Quantum metric and Berry curvature of a Landau level from three states

1. Conventions

I take a Bloch Hamiltonian H(k) in two dimensions, smooth in the Cartesian wave vector k = (k_x, k_y). It acts on a space of cell functions whose inner product does not depend on k. I follow one band that is nondegenerate at every k. Its normalised eigenvector is u(k), chosen smooth near the point of interest, and P = |u⟩⟨u| is its projector. With ∂_a = ∂/∂k_a and a, b = x, y, I define

χ_a = (1 − P)∂_a u,   Q_ab = ⟨∂_a u|(1 − P)|∂_b u⟩ = ⟨χ_a|χ_b⟩.   (1)

The last form follows from (1 − P)² = 1 − P. A change of phase u → e^(iγ(k))u multiplies both χ_a by the same phase, because 1 − P removes the term proportional to u. The quantum geometric tensor Q is therefore gauge invariant, and by (1) it is Hermitian.

My Berry connection is A_a = i⟨u|∂_a u⟩, and my curvature is Ω = ∂_x A_y − ∂_y A_x = −2 Im⟨∂_x u|∂_y u⟩. The projector term in Q_xy is ⟨∂_x u|u⟩⟨u|∂_y u⟩ = A_x A_y, which is real, so Ω = −2 Im Q_xy. Calling the real symmetric part g, I have

Q_ab = g_ab − (i/2)Ω_ab,   Ω_xy = −Ω_yx = Ω,   Ω_xx = Ω_yy = 0.   (2)

The quantum metric g measures the loss of overlap between neighbouring states:

1 − |⟨u(k)|u(k + q)⟩|² = ‖(1 − P)u(k + q)‖² = Σ_ab g_ab q_a q_b + O(q³).   (3)

2. The general statement

For any two complex numbers ζ_x and ζ_y, equation (1) gives

Σ_ab ζ_a* Q_ab ζ_b = ‖ζ_x χ_x + ζ_y χ_y‖² ≥ 0.   (4)

So Q is positive semidefinite. Taking real ζ_a shows that the eigenvalues g₁ and g₂ of g are nonnegative. I then have two nonnegative differences,

tr g − 2√(det g) = (√g₁ − √g₂)²,   det g − Ω²/4 = det Q,   (5)

and together they give the chain

tr g ≥ 2√(det g) ≥ |Ω|.   (6)

I call 2√(det g) ≥ |Ω| the determinant bound and tr g ≥ |Ω| the trace bound.

For a reciprocal lattice vector G, H(k + G) is related to H(k) by the unitary operator e^(−iG·r), which does not depend on k. Hence Q is periodic over the Brillouin zone, and by Chern's theorem C = (1/2π)∫Ω d²k is an integer. Integrating the determinant bound over the zone gives a bound on the quantum volume V:

V = ∫√(det g) d²k ≥ ½∫|Ω| d²k ≥ π|C|.   (7)

The integrands are continuous, so V = π|C| if and only if det Q vanishes throughout the zone and Ω does not change sign.

Next I need the conditions for equality at a point. The determinant of Q is the Gram determinant of χ_x and χ_y, and it vanishes if and only if these vectors are linearly dependent. In a two-band model the space orthogonal to u has one dimension, so they are dependent at every k. Every two-band model therefore saturates the determinant bound. It also follows that a model with a strict determinant bound needs at least three states.

For the trace bound I put (ζ_x, ζ_y) = (1, ±i) in (4) and use (2):

tr g ± Ω = ‖χ_x ± iχ_y‖².   (8)

Suppose that u = w/√N, up to a phase, where N = ⟨w|w⟩ and the unnormalised vector w is holomorphic in z = k_x + ik_y. Then (∂_x + i∂_y)w = 0. Derivatives of the scalar prefactor are removed by 1 − P, so χ_x + iχ_y = 0 and tr g = −Ω. A vector holomorphic in k_x − ik_y gives tr g = +Ω in the same way.

The converse holds locally. If tr g = −Ω in a region, (8) says that (∂_x + i∂_y)u = λu for some scalar function λ. I choose a fixed vector f with ⟨f|u⟩ ≠ 0 and set w = u/⟨f|u⟩. The terms in λ from numerator and denominator cancel, so (∂_x + i∂_y)w = 0 and w is holomorphic.

3. The Landau level as a Bloch band

My system is a model semiconductor channel: one spinless electron of charge −e in the xy plane, with a parabolic dispersion, no disorder and no periodic potential. I allow two effective masses, m_x and m_y, so that I can vary the two differences in (5) separately. A uniform field of magnitude B points along −z. I define

ℓ² = ħ/(eB),   m_c = √(m_x m_y),   ω = eB/m_c,   η = √(m_y/m_x).

Here ℓ is the magnetic length, and η = 1 is the isotropic case.

I choose a rectangular cell of area S = 2πℓ², which encloses one flux quantum h/e. The magnetic translations along its two sides commute. Their common eigenfunctions can be written as e^(ik·r)u, where u obeys magnetic boundary conditions on the cell that do not depend on k. The magnetic Brillouin zone has the area (2π)²/S = 2π/ℓ². A Landau level holds eB/h states per unit area, which is one per cell, so each level supplies one state at each k and is a nondegenerate band.

With A_em the vector potential, the Hamiltonian acting on u is

H(k) = Π_x²/(2m_x) + Π_y²/(2m_y),   Π = p + eA_em + ħk,   [Π_x, Π_y] = iħ²/ℓ².   (9)

The sign of the commutator follows from the direction of the field. I introduce the lowering operator

c(k) = (ℓ/(√2 ħ))(√η Π_x + iΠ_y/√η).

The commutator in (9) gives [c, c†] = 1 and H(k) = ħω(c†c + ½). The levels are E_n = ħω(n + ½) with n = 0, 1, 2, …, independent of k. The wave vector enters by shifting c by a number:

c(k) = c(0) + α(k),   α(k) = α_x k_x + α_y k_y,   α_x = ℓ√(η/2),   α_y = iℓ/√(2η).   (10)

Now I fix an arbitrary point k₀ of the zone and write |j⟩ for the eigenstates there, with phases such that c†|j⟩ = √(j + 1)|j + 1⟩. For k = k₀ + q, with β = α(q) and c = c(k₀), equation (10) gives

H(k₀ + q) = H(k₀) + ħω(βc† + β*c) + ħω|β|².   (11)

Differentiating the eigenvalue equation and projecting on the other levels gives the first-order perturbation formula

χ_a = Σ_(j≠n) |j⟩⟨j|∂_a H|n⟩/(E_n − E_j).   (12)

By (11), ∂_a H = ħω(α_a c† + α_a* c) at k₀. This operator connects |n⟩ to |n − 1⟩ and |n + 1⟩, and every other term of (12) is zero. I can therefore discard all other levels without changing Q at k₀.

4. The three-state model

I restrict (11) to the ordered basis |n − 1⟩, |n⟩, |n + 1⟩, first for n ≥ 1. I drop the multiple of the identity E_n + ħω|β|², which does not affect eigenvectors, and measure energy in units of ħω. What remains is the matrix M(q), with the rows

( −1,   √n β*,   0 )
( √n β,   0,   √(n + 1) β* )
( 0,   √(n + 1) β,   1 ).   (13)

With s = |β|² and τ = 1 + (2n + 1)s, its eigenvalues ε obey

ε³ − τε − s = 0.

The middle root is the one that vanishes at q = 0. The triple-angle formula for the sine gives it in closed form:

ε = −2√(τ/3) sin[(1/3) arcsin((s/2)(3/τ)^(3/2))] = −s + O(s²).   (14)

The first and third rows of (13) then fix the eigenvector, up to normalisation:

u ∝ ( √n β*/(1 + ε),   1,   −√(n + 1) β/(1 − ε) ).   (15)

Both ε and the departure of the norm from 1 are of second order in q, so neither contributes to the first derivatives at q = 0. There I find

χ_a = √n α_a* |n − 1⟩ − √(n + 1) α_a |n + 1⟩,   (16)

which is also what (12) gives for the full ladder. For n = 0 the state |n − 1⟩ does not exist. I delete the first row and column of (13), and (16) holds with its first term equal to zero.

The two states in (16) are orthonormal, so

Q_ab = n α_a α_b* + (n + 1) α_a* α_b.   (17)

The lower and upper neighbours add in the real part, with the total weight 2n + 1. In the imaginary part they have opposite signs, and the net weight is (n + 1) − n = 1. Inserting α_x and α_y from (10), I obtain

Q_xx = (n + ½)ηℓ²,   Q_yy = (n + ½)ℓ²/η,   Q_xy = iℓ²/2.   (18)

Thus g is diagonal and Ω = −ℓ². Since k₀ was arbitrary and does not appear in (18), this is the tensor of the Landau band at every point of the zone. Reversing the field reverses the commutator in (9), replaces α by α* and Q by Q*, and so changes the sign of Ω while leaving g unchanged.

I check (18) without any truncation. The cell functions carry a single oscillator ladder, so I may represent (9) on functions of a dimensionless variable ξ by Π_x = (ħ/ℓ)(ξ + ℓk_x) and Π_y = (ħ/ℓ)(−i∂/∂ξ + ℓk_y). The eigenstates are

u_n = exp(−iℓk_y ξ) F_n(ξ + ℓk_x),

where F_n is the real normalised Hermite function proportional to H_n(√η ξ) exp(−ηξ²/2), with H_n the Hermite polynomial. At k = 0 the projector terms vanish by parity. The oscillator moments and one integration by parts give

Q_xx = ℓ²∫(F_n′)² dξ = (n + ½)ηℓ²,
Q_yy = ℓ²∫ξ²F_n² dξ = (n + ½)ℓ²/η,
Q_xy = −iℓ²∫ξF_n F_n′ dξ = iℓ²/2,

in agreement with the three-state model.

5. Comparison with the general statement

From (18), the three members of the chain (6) are

tr g = (n + ½)(η + 1/η)ℓ²,   2√(det g) = (2n + 1)ℓ²,   |Ω| = ℓ².   (19)

For equal masses this gives tr g = (2n + 1)ℓ². The eigenvalues of Q are then nℓ² and (n + 1)ℓ², both nonnegative, as (4) requires.

Each link of the chain has its own parameter:

tr g/(2√(det g)) = (η + 1/η)/2,   2√(det g)/|Ω| = 2n + 1.   (20)

The first link is an equality if and only if the masses are equal, whatever the level. The second is an equality if and only if n = 0, whatever the masses. The Gram determinant is

det Q = n(n + 1)ℓ⁴.   (21)

It is the product of the weights of the two neighbours in (17), times ℓ⁴. For n ≥ 1 it is positive, so by section 2 no two-state model can reproduce the tensor of that level, and (13) has the smallest possible size. For n = 0 one neighbour is missing, and both χ_a point along |1⟩. The lowest level thus saturates the determinant bound although the full problem has infinitely many bands. Having two bands is sufficient for saturation but is not necessary.

To locate the excess in the trace bound I form the vector in (8):

χ_x + iχ_y = (ℓ/√2)[√n (√η + 1/√η)|n − 1⟩ − √(n + 1) (√η − 1/√η)|n + 1⟩].

Its squared norm is

tr g − |Ω| = (ℓ²/2)[n(√η + 1/√η)² + (n + 1)(√η − 1/√η)²],   (22)

which agrees with (19). The first term vanishes when there is no level below, and the second when the masses are equal. The trace bound is saturated if and only if n = 0 and η = 1.

I compare tr g (curves) with 2√(det g) (horizontal lines) in the figure, where both are plotted from (19) against η for n = 0, 1 and 2, in units of |Ω| = ℓ². Each curve touches its own line, at the height 2n + 1, only for equal masses, η = 1. Only the lowest line coincides with |Ω|, so the minimum of the n = 0 curve is the one point at which both links of (6) are equalities.

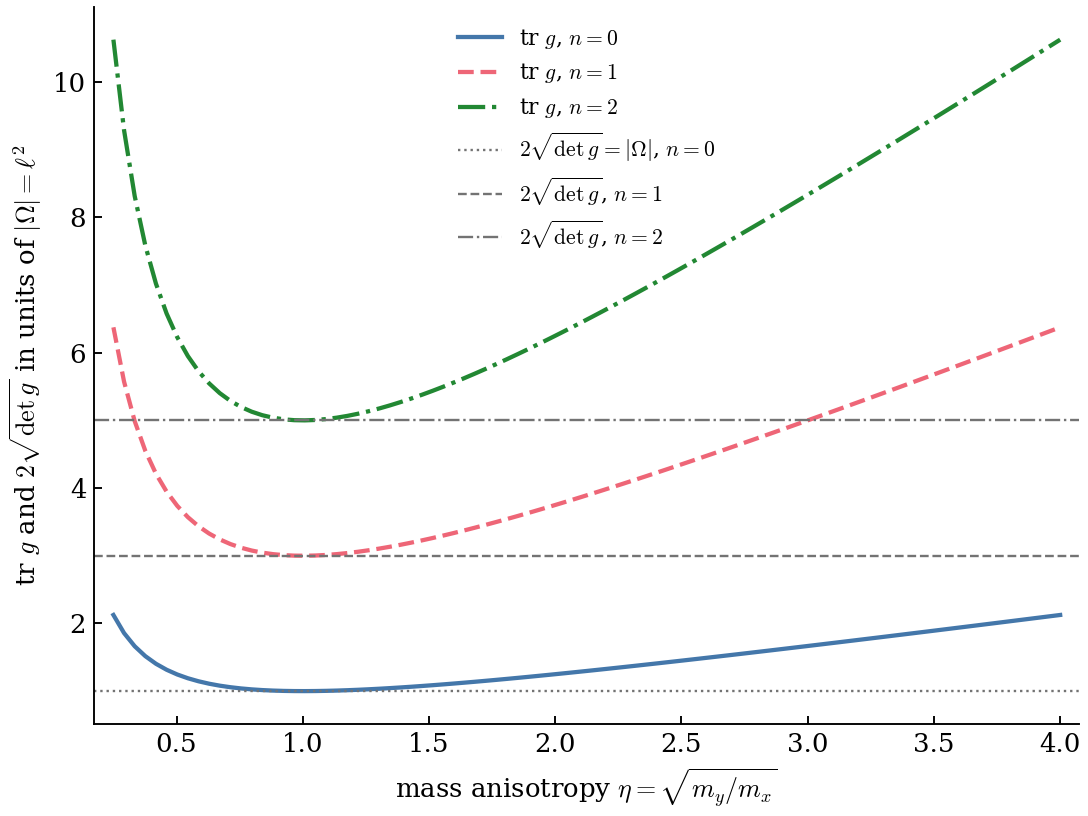

The tensor is constant, so the zone integrals are products with the area 2π/ℓ²:

C = −1,   V = (2n + 1)π.   (23)

Neither B nor the masses appear. All levels have the same Chern number, and each step up the ladder adds 2π to the quantum volume. The lowest level attains V = π|C|, as the condition after (7) demands for a band with det Q = 0 and a curvature of one sign.

6. The holomorphic state of the lowest level

By the converse in section 2, the isotropic lowest level must have a holomorphic representative, and I can write it down. I take k₀ = 0. The condition c(k)w = 0 reads c(0)w = −α(k)w, which is solved by

w = Σ_(j≥0) [(−α)^j/√(j!)] |j⟩,   N = ⟨w|w⟩ = exp(|α|²).   (24)

For η = 1 I have α = ℓz/√2, so w is holomorphic in z = k_x + ik_y. The normalised state is not, because N depends on z* as well.

This gives another route to the tensor. For any holomorphic w, with w′ = dw/dz, I have χ_x = (1 − P)w′/√N and χ_y = iχ_x. Therefore

Q_xx = Q_yy = ⟨w′|w′⟩/N − |⟨w|w′⟩|²/N² = ¼∇² ln N,   Q_xy = iQ_xx,   (25)

where ∇² is the Laplacian in k. With ln N = ℓ²(k_x² + k_y²)/2, equation (25) gives g_xx = g_yy = ℓ²/2 and Ω = −ℓ², which is (18) at n = 0 and η = 1.

For η ≠ 1 the vector (24) is holomorphic in ηk_x + ik_y instead, and χ_y = (i/η)χ_x. The two vectors remain dependent, so the determinant bound remains saturated. But χ_x + iχ_y = (1 − 1/η)χ_x is no longer zero, so the trace bound is strict.

7. Two states at every q

The claim about two-band models covers every wave vector, so I also solve the n = 0 block of (13) as a model in its own right, at arbitrary q and with η = 1. Its rows are (0, β*) and (β, 1). I write q in polar form with magnitude q and angle φ, so that β = ℓq e^(iφ)/√2, and I set

tan θ = √2 ℓq,   ρ = 1/cos θ = √(1 + 2ℓ²q²).

The lower eigenvalue is (1 − ρ)/2. Its eigenvector u and the orthogonal unit vector v are

u = ( cos(θ/2), −e^(iφ) sin(θ/2) ),   v = ( sin(θ/2), e^(iφ) cos(θ/2) ).

The quantities in (6) are unchanged by a rotation of the axes, so I use the radial and tangential directions, with derivatives ∂/∂q and (1/q)∂/∂φ. Since dθ/dq = √2 ℓ/ρ² and sin θ = √2 ℓq/ρ, the projected derivatives are

χ_rad = −½(dθ/dq) v = −[ℓ/(√2 ρ²)] v,
χ_tan = −[i sin θ/(2q)] v = −[iℓ/(√2 ρ)] v.

The metric is diagonal in these directions, with entries ℓ²/(2ρ⁴) and ℓ²/(2ρ²), and Ω = −ℓ²/ρ³. Hence

2√(det g) = |Ω| = ℓ²/ρ³,   tr g/|Ω| = (ρ + 1/ρ)/2.   (26)

The determinant bound is saturated at every q, while the trace bound is strict for every q ≠ 0. At q = 0, where ρ = 1, the block returns the tensor of the lowest Landau level, as section 3 requires.

8. Numbers

I take B = 10 T. Then ℓ = 8.11 nm, ℓ² = 65.8 nm², the cell area is S = 414 nm², and the zone area is 0.0955 nm⁻². For the model channel I assume the masses m_x = 0.2 mₑ and m_y = 0.8 mₑ, with mₑ the free-electron mass, so that η = 2.0. I compare it with an isotropic model channel of the same cyclotron mass, m_c = 0.40 mₑ. Both have the level spacing ħω = 2.89 meV, so they have the same spectrum.

Equations (19) and (23) give the following values, with the first three entries of each row in nm².

Isotropic channel, η = 1:

n = 0:   tr g = 65.8,   2√(det g) = 65.8,   |Ω| = 65.8,   V = 3.14
n = 1:   tr g = 197.5,   2√(det g) = 197.5,   |Ω| = 65.8,   V = 9.42
n = 2:   tr g = 329.1,   2√(det g) = 329.1,   |Ω| = 65.8,   V = 15.71

Anisotropic channel, η = 2.0:

n = 0:   tr g = 82.3,   2√(det g) = 65.8,   |Ω| = 65.8,   V = 3.14
n = 1:   tr g = 246.8,   2√(det g) = 197.5,   |Ω| = 65.8,   V = 9.42
n = 2:   tr g = 411.4,   2√(det g) = 329.1,   |Ω| = 65.8,   V = 15.71

All four combinations of equality and strict inequality in (6) occur. Both links are equalities for the isotropic lowest level. The first is an equality and the second strict for the higher isotropic levels. The first is strict and the second an equality for the anisotropic lowest level. Both are strict for the higher anisotropic levels.

For the two-state model of section 7 at ℓq = 2, equation (26) gives 2√(det g) = |Ω| = 2.44 nm², while tr g = 4.06 nm².

Finally I extract the tensor from overlaps, without differentiating anything. I diagonalise (13) numerically for n = 1 and η = 2.0 at q = (0, 0), (δ, 0) and (0, δ), with ℓδ = 0.01. I call the three projectors on the middle eigenvector P₀, P₁ and P₂. By (3), as δ → 0,

[1 − tr(P₀P₁)]/δ² → g_xx,   [1 − tr(P₀P₂)]/δ² → g_yy.

For the curvature I choose phases that make the overlaps with u(0, 0) real and positive. The phase of tr(P₀P₁P₂) is then that of ⟨u(δ, 0)|u(0, δ)⟩, whose imaginary part is δ² Im Q_xy + O(δ³). By (2),

−2 arg tr(P₀P₁P₂)/δ² → Ω.

At the chosen step I get, in units of ℓ²,

g_xx = 2.9989, against 3.0000 from (18),
g_yy = 0.7499, against 0.7500 from (18),
Ω = -0.9996, against −1 from (18).

In the same units the chain (6) built from these overlaps reads 3.749 > 2.999 > 1.000, where I have used g_xy = 0. The three-state matrix thus shows both inequalities as strict ones, with the ratios (η + 1/η)/2 = 1.25 and 2n + 1 = 3 of (20) reached as δ → 0.